This is one impurity site, raised by $V$, in a simple cubic tight-binding lattice with nearest-neighbour hopping $t$. How much formula does its bound level $E$ need?

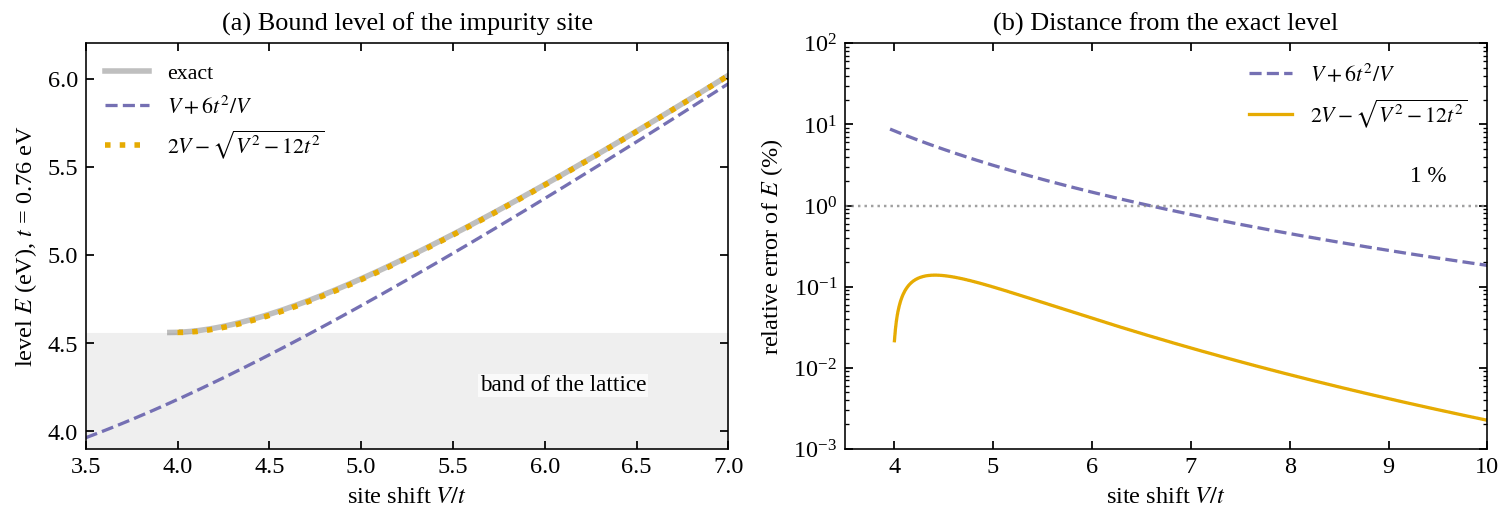

Start on the right, with the dashed curve: second-order perturbation theory, $V+6t^2/V$. Follow it down to the dotted 1 % line. They meet near $V/t=6.6$, and from there to the right edge of the plot I'd use it without hesitation.

The next term explains that limit. It is $18t^4/V^3$, so the relative error is roughly $18(t/V)^4$. Setting this to 1 % gives $V/t\approx 6.5$, close to the crossing.

For a weaker impurity, take the yellow formula. It keeps the six neighbours exactly and closes the continued fraction with a square-root tail. Read the top of its hump: that is its worst error from $V=4t$ to $10t$, and it leaves ample room below our 1 % line.

Now the left panel, at the band edge. Yellow arrives flat, as the exact grey curve does, because the tail has the square-root edge of a three-dimensional band. Only the onset is slightly late: $4t$ instead of $3.96t$. Stop there: below $4t$ the formula can still return a number, but that is a spurious root, left over from squaring the level equation, not a bound level.

Time and hardware: a run of the calculation behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
